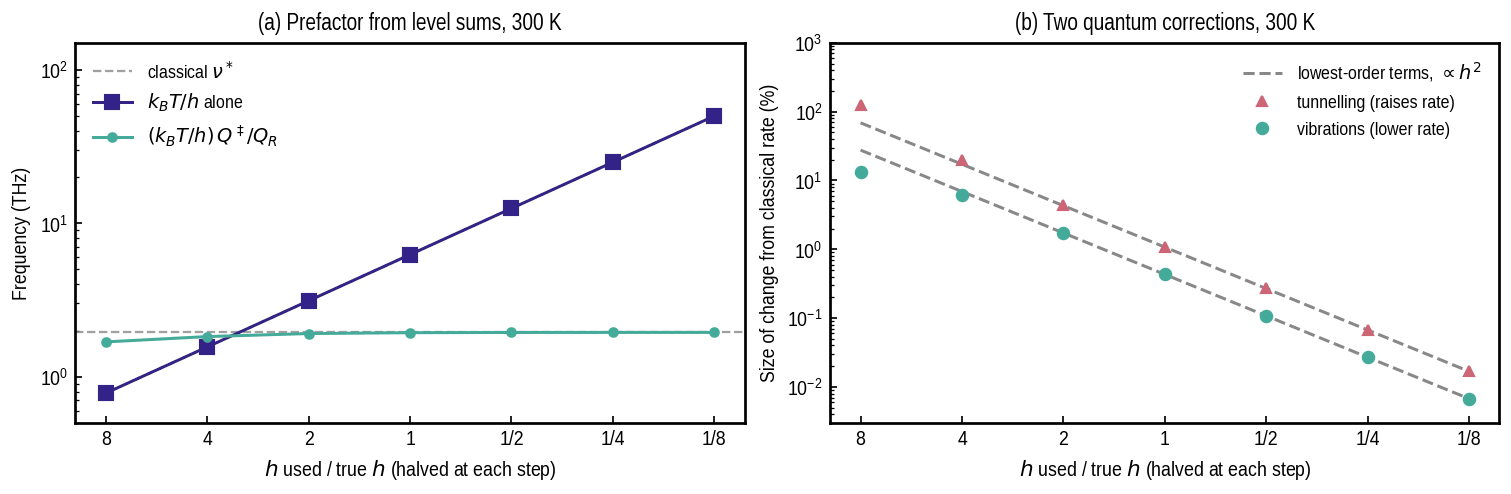

The figure follows a copper-like atom hopping between sites in a model solid with harmonic vibrations and a parabolic barrier top. Planck's constant $h$ is changed artificially to expose how each quantity depends on it.

**1. Turn slopes into powers.** Each step to the right halves $h$, and the vertical axes are logarithmic, so a straight line means the same factor at every step. In panel (a), follow the dark blue squares from 1 to 1/8: about 6 to 50 THz, a factor of 8 in three steps. That is 2 per step, so $k_BT/h\propto h^{-1}$. In panel (b), the triangles fall over the same three steps from about 1% to just under 0.02%, a factor of roughly 60. The cube root is close to 4, so this correction scales as $h^2$. Use the numbers, not the steepness on the page: the two vertical axes have different scales.

**2. Use a flat line.** The teal curve in (a) is the squares multiplied by $Q^\ddagger/Q_R$, the ratio of the sums over vibrational levels at the saddle and in the well. Where the product is flat, this ratio must halve whenever the squares double.

**3. Find where the law ends.** In (b), move left until the symbols leave the dashed lines. There, higher powers of $h$ matter, and they push the two corrections to opposite sides of their lines.

**4. Relabel the axis.** The barrier's Boltzmann factor is absent from (a) and cancels in (b). The plotted values contain $h$ and $T$ only as $k_BT/h$ and, for each frequency $\nu$, $h\nu/k_BT$. For them, doubling $h$ does the same as halving $T$. With the true $h$, the position "2" is 150 K and "1/2" is 600 K.

**Your turn.** How much do quantum effects change the rate at 75 K? Find the position, read both symbols in (b), and multiply one factor above 1 by one below 1. You should get a net rise of a little over a tenth.

Now return to 300 K and make every mass four times larger, which halves every frequency. Which position in (b) gives the new corrections?